Dear colleague,

The first calculation below is \textbf{wrong}. It takes the interference that suppresses Raman scattering in an alkali atom and carries it over to an ion such as Ca$^+$, Sr$^+$ or Ba$^+$, modelled with a $^2D$ term below the excited $P$ term, while ignoring decay into that $^2D$ term. After it I give you the symptom, the faulty line, the repair, and the size of the error for a caesium-like model at 880 nm.

\paragraph{Model and conventions.}
Take one valence electron, no nuclear spin and no magnetic field. The ground level $^2S_{1/2}$ has zero energy. The levels $^2P_{1/2}$ and $^2P_{3/2}$ lie at $\hbar\omega_1$ and $\hbar\omega_2$, giving the D1 and D2 lines, and share one radial function. A $^2D$ term, whose fine structure I set to zero, lies at $\hbar\omega_D$. The dipole operator $\mathbf d$ acts on the orbit and leaves the spin alone.

The laser field $E_0\cos\omega t$ points along $z$, which is also the quantisation axis, and the atom starts in $|S\uparrow\rangle$. Define
\begin{equation}
\Delta_{1,2}=\omega-\omega_{1,2},\qquad
\omega_{\rm fs}=\omega_2-\omega_1,\qquad
\Delta=\frac{2\Delta_1+\Delta_2}{3}.
\end{equation}
For the Cartesian $P$ orbitals $|j\rangle=|x\rangle,|y\rangle,|z\rangle$ write $\langle S|d_i|j\rangle=d_S\delta_{ij}$, and let $\Omega=d_SE_0/\hbar$.

I use second-order perturbation theory in the rotating-wave approximation, with the $P$ term as the intermediate term and with $|\Delta_1|$ and $|\Delta_2|$ much larger than $\Omega$ and the radiative widths. The Kramers--Heisenberg rate into a final state $f$, summed over photon directions and polarisations, is then
\begin{equation}\label{eq:KH}
R_f=\frac{\Omega^2}{4}\,\frac{\omega_f^3}{3\pi\varepsilon_0\hbar c^3}
\sum_i\bigl|\langle f|d_i\,G|z\uparrow\rangle\bigr|^2,
\qquad
G=\frac{\Pi_1}{\Delta_1}+\frac{\Pi_2}{\Delta_2}.
\end{equation}
Here $\omega_f=\omega-E_f/\hbar>0$ is the frequency of the emitted photon, and $\Pi_1$, $\Pi_2$ project on $P_{1/2}$, $P_{3/2}$.

Let $\Pi_D$ project on the $^2D$ term. The operator $\sum_i d_i\Pi_Dd_i$ commutes with orbital rotations and does not act on the spin. By Schur's lemma it is a multiple of the identity within the $P$ term:
\begin{equation}\label{eq:schur}
\sum_i d_i\Pi_Dd_i=d_D^2\,\mathbf 1 .
\end{equation}
The partial widths of any $P$ state, evaluated at the energy $\hbar\omega$, are therefore
\begin{equation}\label{eq:widths}
\gamma_S=\frac{\omega^3d_S^2}{3\pi\varepsilon_0\hbar c^3},\qquad
\gamma_D=\frac{(\omega-\omega_D)^3d_D^2}{3\pi\varepsilon_0\hbar c^3},
\end{equation}
with $\gamma_D=0$ for $\omega\le\omega_D$. I write $\beta=\gamma_D/\gamma_S$. Large-detuning limits mean $|\Delta|\gg\omega_{\rm fs}$ with these widths held fixed.

\paragraph{The wrong attempt.}
We want the inelastic rate $R_{\rm inel}$ at which scattering removes the atom from its initial state. With $\mathbf L$ in units of $\hbar$ and Pauli matrices $\boldsymbol\sigma$, the operator $\mathbf L\cdot\boldsymbol\sigma$ equals $-2$ on $P_{1/2}$ and $+1$ on $P_{3/2}$. Hence $\Pi_1=(1-\mathbf L\cdot\boldsymbol\sigma)/3$ and $\Pi_2=(2+\mathbf L\cdot\boldsymbol\sigma)/3$, so that $G=a-b\,\mathbf L\cdot\boldsymbol\sigma$. The scalar and spin-dependent amplitudes are
\begin{equation}\label{eq:ab}
\begin{aligned}
a&=\frac13\left(\frac1{\Delta_1}+\frac2{\Delta_2}\right)=\frac{\Delta}{\Delta_1\Delta_2},\\
b&=\frac13\left(\frac1{\Delta_1}-\frac1{\Delta_2}\right)=-\frac{\omega_{\rm fs}}{3\Delta_1\Delta_2}.
\end{aligned}
\end{equation}
Using $\langle i|L_k|j\rangle=-\mathrm i\,\epsilon_{kij}$, we find
\begin{equation}\label{eq:state}
G|z\uparrow\rangle=a\,|z\uparrow\rangle+b\,\bigl(|x\downarrow\rangle+\mathrm i\,|y\downarrow\rangle\bigr).
\end{equation}
Equation~\eqref{eq:KH} gives the elastic (Rayleigh) and spin-flip (Raman) rates within the ground level:
\begin{equation}\label{eq:rates}
R_{\rm el}=\frac{\Omega^2}{4}\gamma_S\,a^2,\qquad
R_{\rm flip}=\frac{\Omega^2}{4}\gamma_S\,2b^2 .
\end{equation}
Their ratio is
\begin{equation}\label{eq:ratio}
\frac{R_{\rm flip}}{R_{\rm el}}
=\frac{2\,(1/\Delta_1-1/\Delta_2)^2}{(1/\Delta_1+2/\Delta_2)^2}
=\frac29\,\frac{\omega_{\rm fs}^2}{\Delta^2}.
\end{equation}
Now argue that the ground level has two states, so an atom that leaves one must arrive in the other:
\begin{equation}\label{eq:fault}
R_{\rm inel}=R_{\rm flip}\qquad\text{(wrong)}.
\end{equation}
At large detuning the two paths in $b$ cancel to leading order, and the attempt concludes that
\begin{equation}\label{eq:wrong}
R_{\rm inel}\simeq\frac{\gamma_S\Omega^2\omega_{\rm fs}^2}{18\,\Delta^4},
\qquad
\frac{R_{\rm inel}}{R_{\rm el}}\to0\qquad\text{(wrong)}.
\end{equation}

\paragraph{The symptom.}
The attempt fails to account for all the photons taken from the beam. Give the $P$ levels their full width $\gamma=\gamma_S+\gamma_D$. The state $|z\uparrow\rangle$ has weights $1/3$ in $P_{1/2}$ and $2/3$ in $P_{3/2}$, so the complex light shift of the initial state is
\begin{equation}
\frac{\mathcal E}{\hbar}=\frac{\Omega^2}{4}
\left(\frac{1/3}{\Delta_1+\mathrm i\gamma/2}+\frac{2/3}{\Delta_2+\mathrm i\gamma/2}\right).
\end{equation}
By the optical theorem the total scattering rate is $-2\,\mathrm{Im}\,\mathcal E/\hbar$. To first order in $\gamma$ this is
\begin{equation}\label{eq:total}
R_{\rm tot}=(\gamma_S+\gamma_D)\,p,\qquad
p=\frac{\Omega^2}{12}\left(\frac1{\Delta_1^2}+\frac2{\Delta_2^2}\right),
\end{equation}
where $p$ is the population admixed into the $P$ term. But the cross terms in $a^2$ and $2b^2$ cancel each other:
\begin{equation}\label{eq:norm}
a^2+2b^2=\frac13\left(\frac1{\Delta_1^2}+\frac2{\Delta_2^2}\right).
\end{equation}
The two rates of the attempt thus add up to $\gamma_Sp$, and a rate $\gamma_Dp$ is unaccounted for. You would see it as a fall in the summed population of the two ground sublevels, which the attempt says is conserved.

\paragraph{The faulty line.}
It is Eq.~\eqref{eq:fault}. Equations~\eqref{eq:ab}--\eqref{eq:ratio} stand, but the inelastic rate must include every final state other than the initial one that Eq.~\eqref{eq:KH} reaches. For $\omega>\omega_D$ these include the states of the $^2D$ term, reached by emitting a photon of frequency $\omega-\omega_D$.

\paragraph{The mended derivation.}
Sum Eq.~\eqref{eq:KH} over the $^2D$ states. By Eq.~\eqref{eq:schur} the sum of squared matrix elements is $d_D^2$ times the squared norm of the state~\eqref{eq:state}, so
\begin{equation}\label{eq:RD}
R_D=\frac{\Omega^2}{4}\gamma_D\,(a^2+2b^2)=\gamma_D\,p .
\end{equation}
This is the missing rate, and $R_{\rm el}+R_{\rm flip}+R_D=R_{\rm tot}$ as required.

By Eq.~\eqref{eq:norm}, $R_D$ contains no interference between the two $P$ levels. A spin flip needs the spin--orbit coupling, and its amplitude $b$ vanishes with $\omega_{\rm fs}$. A transition to the $^2D$ term changes the orbit and proceeds through the scalar amplitude $a$ as well. The correct inelastic rate is
\begin{equation}\label{eq:right}
R_{\rm inel}=R_{\rm flip}+R_D
=\frac{\Omega^2}{4}\left[\,2b^2\gamma_S+(a^2+2b^2)\,\gamma_D\right].
\end{equation}
At large detuning $R_{\rm flip}$ still falls as $1/\Delta^4$, but $R_D\simeq\gamma_D\Omega^2/(4\Delta^2)$. The ratio $R_{\rm inel}/R_{\rm el}$ therefore tends to $\beta$ instead of zero. The attempt is too small by the factor
\begin{equation}\label{eq:factor}
K=\frac{R_{\rm inel}}{R_{\rm flip}}
=1+\beta\left(1+\frac{9\Delta^2}{2\,\omega_{\rm fs}^2}\right).
\end{equation}
At fixed $\beta$ this is least at $\Delta=0$, where the elastic amplitude vanishes and $K=1+\beta$.

\paragraph{The size of the error.}
For a caesium-like model I assume a D1 line at 895 nm, a D2 line at 850 nm, a partial lifetime $1/\gamma_S$ of 30 ns at $\omega=\omega_1$, and $\Omega/2\pi$ equal to 20 GHz. All the numbers that follow are the model's and are not data for Cs or for the ions.

The amplitude $a$ vanishes between the lines, at 879 nm. At your wavelength of 880 nm the spin-flip rate is 52.0 s$^{-1}$, and the elastic rate is 0.058\% of that. Between the lines $\Delta_1$ and $\Delta_2$ have opposite signs, so the two paths add in $b$ and oppose each other in $a$. If the model has no $^2D$ term below $\hbar\omega$, then $\beta=0$, $K=1$, and Eq.~\eqref{eq:fault} makes no error.

Now keep the same lines and add the ion's extra channel: a $^2D$ term at an assumed wavenumber of 5000 cm$^{-1}$, into which $P_{1/2}$ decays with an assumed branching fraction $\eta$ of 0.1. Equation~\eqref{eq:widths} gives
\begin{equation}
\beta=\frac{\eta}{1-\eta}
\left[\frac{\omega_1\,(\omega-\omega_D)}{\omega\,(\omega_1-\omega_D)}\right]^3 .
\end{equation}
The table compares your wavelength with two on the red side of both lines.

\begin{center}
\begin{tabular}{cccccc}
\hline
Wavelength (nm) & $\Delta/\omega_{\rm fs}$ & $\beta$ & Wrong $R_{\rm inel}$ (s$^{-1}$) & Mended $R_{\rm inel}$ (s$^{-1}$) & $K$\\
\hline
880 & −0.0114 & 0.116 & 52.0 & 58.0 & 1.12\\
940 & −1.24 & 0.0981 & 0.686 & 1.22 & 1.77\\
1000 & −2.32 & 0.0824 & 0.0482 & 0.148 & 3.07\\
\hline
\end{tabular}
\end{center}

At 880 nm the attempt omits a rate of 6.02 s$^{-1}$, which is 10.4\% of the true inelastic rate. The omitted rate equals the spin-flip rate at 952 nm. If you detune to 1000 nm to exploit the interference, the model atom leaves its initial state 3.07 times as fast as the attempt predicts.

The wrong rate $R_{\rm flip}$ and the mended rate $R_{\rm flip}+R_D$ are compared in the plot on the red side of both lines, with $\Omega/2\pi$ held at 20 GHz and $\eta$ at 0.1. They lie close together near the D1 line, but the omitted rate $R_D$, which contains no interference, falls more slowly than $R_{\rm flip}$. Beyond 952 nm it supplies most of the inelastic rate, and you can see the attempt drop ever further below the mended curve.

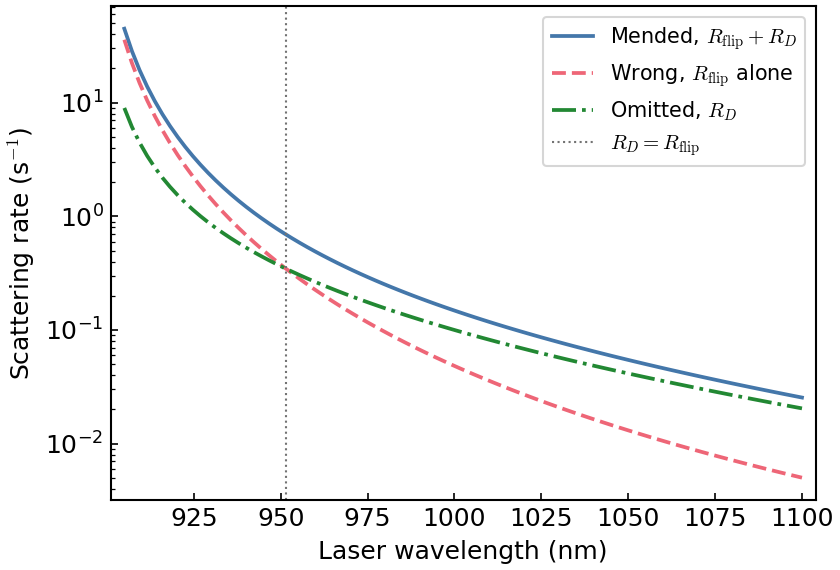

